# Appendix A. Self-consistent shear modulus of a cubic polycrystal

## A.1 Premises and conventions

The polycrystal consists of perfectly bonded grains of one cubic material. Their lattice orientations are distributed uniformly over all rotations, and the aggregate is taken to be elastically isotropic. Elasticity is linear, there is no initial stress, and body forces are absent.

Stress $\sigma_{ij}$ and strain $\varepsilon_{ij}$ are symmetric tensors, with tension positive. The shear strain is the tensor component $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, not the engineering shear strain, which is twice as large. Repeated indices are summed. A hydrostatic tensor is a multiple of $\delta_{ij}$, and a deviator is a symmetric tensor of zero trace.

In its own cubic axes the single crystal has the stiffnesses $C_{11}$, $C_{12}$ and $C_{44}$. Its elastic energy is taken to be positive for every nonzero strain, which means

$$C_{11}+2C_{12}>0,\qquad C_{11}-C_{12}>0,\qquad C_{44}>0 .$$

The unknowns are the bulk modulus $\kappa>0$ and the shear modulus $G>0$ of the aggregate. Its stiffness $\bar L$ multiplies hydrostatic strains by $3\kappa$ and deviatoric strains by $2G$.

The self-consistent model adds two premises:

1. Each grain responds as a single sphere would if it were bonded into an infinite homogeneous medium of stiffness $\bar L$ that carries a uniform strain $\bar\varepsilon$ far away.
2. The averages of stress and strain over all such grains are the macroscopic stress and strain, and these are related by the same $\bar L$.

## A.2 Elastic modes of the cubic grain

In the crystal axes the normal stresses are $\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33})$ and its cyclic permutations. The shear stresses are $\sigma_{23}=2C_{44}\varepsilon_{23}$ and its permutations. Three kinds of strain are therefore multiplied by a plain number:

- A hydrostatic strain is multiplied by $C_{11}+2C_{12}=3\kappa_g$.
- A diagonal strain of zero trace is multiplied by $C_{11}-C_{12}=2\mu_1$. These strains form a space of dimension 2.
- A strain with off-diagonal components alone is multiplied by $2C_{44}=2\mu_2$. These strains form a space of dimension 3.

This defines

$$\kappa_g=\frac{C_{11}+2C_{12}}{3},\qquad \mu_1=\frac{C_{11}-C_{12}}{2},\qquad \mu_2=C_{44}.$$

All three are positive by the stability premise. Every strain is a sum of one member of each kind, so the grain's stiffness $L$ is fully described by these three moduli.

## A.3 A uniformly polarised sphere

Let the medium $\bar L$ fill all space, and let a sphere of radius $R$ centred at the origin carry an additional uniform symmetric stress $\tau_{ij}$, called the polarisation. With $\chi=1$ inside the sphere and $\chi=0$ outside, the total stress is

$$\sigma_{ij}=\lambda\,\varepsilon_{kk}\delta_{ij}+2G\varepsilon_{ij}+\tau_{ij}\chi,\qquad \lambda=\kappa-\tfrac23G .$$

Equilibrium, $\partial_j\sigma_{ij}=0$, becomes

$$G\nabla^2u_i+(\lambda+G)\,\partial_i\partial_ju_j=-\tau_{ij}\,\partial_j\chi .$$

**Potentials.** Two radial functions $\phi$ and $\psi$ are required to satisfy

$$\nabla^2\phi=3\chi,\qquad \nabla^2\psi=5\phi .$$

Suitable solutions are

$$\phi=\begin{cases}\dfrac{r^2}{2}-\dfrac{3R^2}{2}, & r<R\\ -\dfrac{R^3}{r}, & r>R\end{cases}
\qquad
\psi=\begin{cases}\dfrac{r^4}{8}-\dfrac{5R^2r^2}{4}-\dfrac{15R^4}{8}, & r<R\\ -\dfrac{5R^3r}{2}-\dfrac{R^5}{2r}, & r>R\end{cases}$$

The radial Laplacian $r^{-2}(r^2f')'$ confirms both equations in each region. At $r=R$ both forms of $\phi$ equal $-R^2$ with slope $R$, and both forms of $\psi$ equal $-3R^4$ with slope $-2R^3$. The values and slopes are continuous, so the Laplacians contain no extra surface term and the two equations hold in all space.

**Displacement.** Try

$$u_i=-\frac{1}{3G}\,\tau_{ij}\,\partial_j\phi+\frac{B}{15}\,\tau_{jk}\,\partial_i\partial_j\partial_k\psi$$

with a constant $B$. The equations for the potentials give

$$G\nabla^2u_i=-\tau_{ij}\partial_j\chi+\frac{GB}{3}\,\tau_{jk}\partial_i\partial_j\partial_k\phi,\qquad
\partial_ju_j=\frac13\left(B-\frac1G\right)\tau_{jk}\partial_j\partial_k\phi .$$

Equilibrium holds if the terms in $\partial_i\partial_j\partial_k\phi$ cancel, that is, if $GB+(\lambda+G)(B-1/G)=0$. Hence

$$B=\frac{\lambda+G}{G(\lambda+2G)}=\frac{3\kappa+G}{G(3\kappa+4G)} .$$

This displacement is continuous at the surface: $\phi'$ is continuous, and $\nabla^2\psi=5\phi$ makes $\psi''$ and $\psi'''$ continuous as well. Since equilibrium holds across the surface too, the traction is balanced there. Far away $u$ falls off as $1/r^2$.

**Strain inside.** For $r<R$ the potentials are polynomials, and their derivatives are

$$\partial_i\partial_j\phi=\delta_{ij},\qquad
\partial_i\partial_j\partial_k\partial_l\psi=\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}.$$

The strain in the sphere is therefore uniform:

$$\varepsilon_{il}=-\frac{\tau_{il}}{3G}+\frac{B}{15}\left(\tau_{kk}\delta_{il}+2\tau_{il}\right).$$

For a deviatoric polarisation, $\tau_{kk}=0$ and

$$\varepsilon_{il}=-\frac{\beta}{2G}\,\tau_{il},\qquad
\beta=\frac23-\frac{4GB}{15}=\frac{10(3\kappa+4G)-4(3\kappa+G)}{15(3\kappa+4G)}=\frac{6(\kappa+2G)}{5(3\kappa+4G)} .$$

For a hydrostatic polarisation $\tau_{il}=p\,\delta_{il}$,

$$\varepsilon_{il}=-\frac p3\left(\frac1G-B\right)\delta_{il}=-\frac{p}{3(\lambda+2G)}\,\delta_{il}=-\frac{p}{3\kappa+4G}\,\delta_{il}.$$

Since $6\kappa+12G<15\kappa+20G$, the number $\beta$ lies between 0 and 1.

## A.4 The embedded grain

The stress in a grain of stiffness $L$ can be written as

$$\sigma=L\varepsilon=\bar L\varepsilon+\tau,\qquad \tau=(L-\bar L)\,\varepsilon .$$

The grain thus acts as a piece of the medium that carries the polarisation $\tau$. If its strain is uniform, so is $\tau$, and the solution of A.3 can be added to the uniform applied strain $\bar\varepsilon$. What remains is to satisfy the definition of $\tau$ in each mode.

**Deviatoric modes.** For mode $m=1,2$ the two relations are

$$\tau_m=2(\mu_m-G)\,\varepsilon_m,\qquad \varepsilon_m=\bar\varepsilon_m-\frac{\beta}{2G}\tau_m ,$$

where the subscript $m$ marks the part of a tensor that belongs to that mode. Elimination of $\tau_m$ gives

$$\varepsilon_m=A_m\bar\varepsilon_m,\qquad A_m=\frac{1}{1+\beta(\mu_m/G-1)} .$$

The denominator equals $(1-\beta)+\beta\mu_m/G$ and is positive. It simplifies with the abbreviation

$$\zeta=\frac{1-\beta}{\beta}\,G=\frac{G(9\kappa+8G)}{6(\kappa+2G)}>0 .$$

Then $\beta(G+\zeta)=G$, and

$$A_m=\frac{G+\zeta}{\mu_m+\zeta},\qquad \tau_m=2(G+\zeta)\,\frac{\mu_m-G}{\mu_m+\zeta}\,\bar\varepsilon_m .$$

**Hydrostatic mode.** Here $\tau_h=3(\kappa_g-\kappa)\varepsilon_h$ and $\varepsilon_h=\bar\varepsilon_h-\tau_h/(3\kappa+4G)$, so that

$$\tau_h=3(\kappa_g-\kappa)\,\frac{3\kappa+4G}{3\kappa_g+4G}\,\bar\varepsilon_h .$$

A uniform strain in the grain thus satisfies all the equations. It is the solution with a decaying disturbance: the difference of two such solutions would carry no applied load and hence no elastic energy, and with positive definite stiffnesses its strain would vanish.

## A.5 Average over orientations

The previous section defines a linear map from $\bar\varepsilon$ to $\tau$ for each grain orientation. Let $t_h$, $t_1$ and $t_2$ be its factors in the three modes. Averaged over uniformly distributed orientations, the map is isotropic. An isotropic linear map between symmetric tensors multiplies hydrostatic tensors by one number and deviators by another.

The hydrostatic factor is the same in every orientation, so its average is $t_h$. The deviatoric factor $t_d$ can be found from a single test deviator. Take

$$e_{ij}=n_in_j-\tfrac13\delta_{ij},\qquad e_{ij}e_{ij}=\tfrac23 ,$$

where $n$ is a unit vector. Seen from the crystal axes, rotating the grain with $n$ fixed is the same as letting $n$ cover the unit sphere uniformly.

The diagonal part of $e$ belongs to mode 1. Its squared magnitude is

$$\sum_i\left(n_i^2-\tfrac13\right)^2=\sum_in_i^4-\tfrac13 .$$

On the unit sphere $\langle n_i^4\rangle=\tfrac15$, so the mean of this quantity is $\tfrac35-\tfrac13=\tfrac4{15}$. This is the fraction $\tfrac25$ of $e_{ij}e_{ij}$. The remaining fraction, $\tfrac35$, belongs to mode 2. Contracting the averaged response with $e$ therefore yields

$$t_d=\frac{2t_1+3t_2}{5}.$$

## A.6 The condition of zero mean polarisation

Averaging $\sigma=\bar L\varepsilon+\tau$ over the grains gives

$$\langle\sigma\rangle=\bar L\langle\varepsilon\rangle+\langle\tau\rangle .$$

By premise 2 the averages obey $\langle\sigma\rangle=\bar L\langle\varepsilon\rangle$, which requires $\langle\tau\rangle=0$ for every $\bar\varepsilon$. The linear relation between $\varepsilon-\bar\varepsilon$ and $\tau$ has the same coefficients in every grain, so it also follows that $\langle\varepsilon\rangle=\bar\varepsilon$.

The hydrostatic part of the condition is $t_h=0$. The fraction that multiplies $\kappa_g-\kappa$ in $t_h$ is positive, hence

$$\kappa=\kappa_g=\frac{C_{11}+2C_{12}}3 .$$

The deviatoric part is $2t_1+3t_2=0$. Division by the positive factor $2(G+\zeta)$ leaves

$$2\,\frac{\mu_1-G}{\mu_1+\zeta}+3\,\frac{\mu_2-G}{\mu_2+\zeta}=0 .$$

Because $\zeta$ depends on $G$, this is an implicit equation for $G$.

## A.7 Reduction to the cubic equation

Multiplication by $(\mu_1+\zeta)(\mu_2+\zeta)$, which is positive for $G>0$, gives

$$5\mu_1\mu_2+\zeta\,(2\mu_1+3\mu_2-5G)-G\,(3\mu_1+2\mu_2)=0 .$$

Now multiply by $6(\kappa+2G)$, also positive, and insert $\zeta$:

$$30(\kappa+2G)\mu_1\mu_2+G(9\kappa+8G)(2\mu_1+3\mu_2-5G)-6G(\kappa+2G)(3\mu_1+2\mu_2)=0 .$$

The coefficients of the powers of $G$ are:

- $G^3$: $-40$.
- $G^2$: $-45\kappa+8(2\mu_1+3\mu_2)-12(3\mu_1+2\mu_2)=-45\kappa-20\mu_1$.
- $G^1$: $60\mu_1\mu_2+9\kappa(2\mu_1+3\mu_2)-6\kappa(3\mu_1+2\mu_2)=60\mu_1\mu_2+15\kappa\mu_2$.
- $G^0$: $30\kappa\mu_1\mu_2$.

Division by $-5$ yields

$$8G^3+(9\kappa+4\mu_1)G^2-3\mu_2(\kappa+4\mu_1)G-6\kappa\mu_1\mu_2=0 .$$

The definitions of the moduli turn the three combinations into

$$9\kappa+4\mu_1=5C_{11}+4C_{12},\qquad 3(\kappa+4\mu_1)=7C_{11}-4C_{12},\qquad 6\kappa\mu_1=(C_{11}-C_{12})(C_{11}+2C_{12}).$$

The result is the Hershey–Kröner equation:

$$\boxed{\,G^3+aG^2+bG+c=0\,}$$

$$a=\frac{5C_{11}+4C_{12}}8,\qquad b=-\frac{C_{44}(7C_{11}-4C_{12})}8,\qquad c=-\frac{C_{44}(C_{11}-C_{12})(C_{11}+2C_{12})}8 .$$

## A.8 Uniqueness and bounds

**One positive root.** The stability premise makes $a>0$ and $c<0$. For $G>0$ the cubic equation is equivalent to

$$G^2+aG+b+\frac cG=0 .$$

The derivative of the left side is $2G+a-c/G^2>0$. The left side therefore rises strictly, from $-\infty$ as $G\to0^+$ to $+\infty$ as $G\to\infty$, and vanishes once. Every factor used in A.7 was nonzero, so this root satisfies the original condition, and no other positive $G$ does.

**Voigt and Reuss bounds.** The uniform-strain (Voigt) and uniform-stress (Reuss) averages of the grain moduli are

$$G_V=\frac{2\mu_1+3\mu_2}5,\qquad G_R=\left(\frac{2}{5\mu_1}+\frac{3}{5\mu_2}\right)^{-1}=\frac{5\mu_1\mu_2}{3\mu_1+2\mu_2}.$$

Solving the first equation of A.7 for the $G$ that appears explicitly gives

$$G=\frac{(3\mu_1+2\mu_2)\,G_R+5\zeta\,G_V}{3\mu_1+2\mu_2+5\zeta} .$$

This is a weighted mean with positive weights, so $G$ lies between $G_R$ and $G_V$. Their order follows from

$$(2\mu_1+3\mu_2)(3\mu_1+2\mu_2)-25\mu_1\mu_2=6(\mu_1-\mu_2)^2\ge0 ,$$

which means $G_R\le G\le G_V$. For an elastically isotropic grain, $\mu_1=\mu_2$, the two bounds coincide and $G=C_{44}$.

## A.9 Illustration: α-Fe

For body-centred cubic iron at 300 K, the values compiled by Sha (2006) are $C_{11}$ = 232.2 GPa, $C_{12}$ = 135.6 GPa and $C_{44}$ = 117 GPa. They satisfy the stability premise. The aggregate is the model polycrystal of A.1.

The grain moduli are $\kappa$ = 167.8 GPa, $\mu_1$ = 48.3 GPa and $\mu_2$ = 117 GPa. The coefficients of the cubic equation are

- $a$ = 212.93 GPa,
- $b$ = −15839 GPa²,
- $c$ = −7.1119 × 10⁵ GPa³.

The positive root is

**$G$ = 82.68 GPa.**

It lies between the Reuss value $G_R$ = 74.57 GPa and the Voigt value $G_V$ = 89.52 GPa.

With this root, $\zeta$ = 89.82 GPa, and the strain factors of the two deviatoric modes are $A_1$ = 1.249 and $A_2$ = 0.8341. The softer mode is strained more than the aggregate and the stiffer mode less. Their weighted mean $(2A_1+3A_2)/5$ equals 1, as $\langle\varepsilon\rangle=\bar\varepsilon$ requires, and the weighted mean $(2\mu_1A_1+3\mu_2A_2)/5$ reproduces $G$.

The plot below shows $G$ and its two bounds as functions of $C_{44}$, with $C_{11}$ = 232.2 GPa and $C_{12}$ = 135.6 GPa held at the values for iron. The three curves touch at $C_{44}=\mu_1$ = 48.3 GPa, where the grain is elastically isotropic. On either side the bounds separate, and $G$ stays between them.

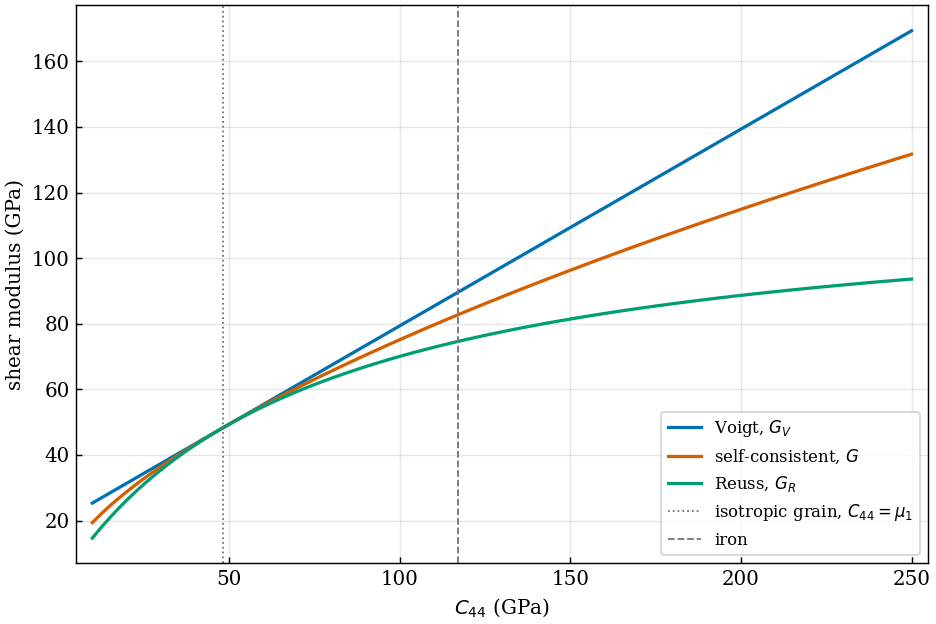

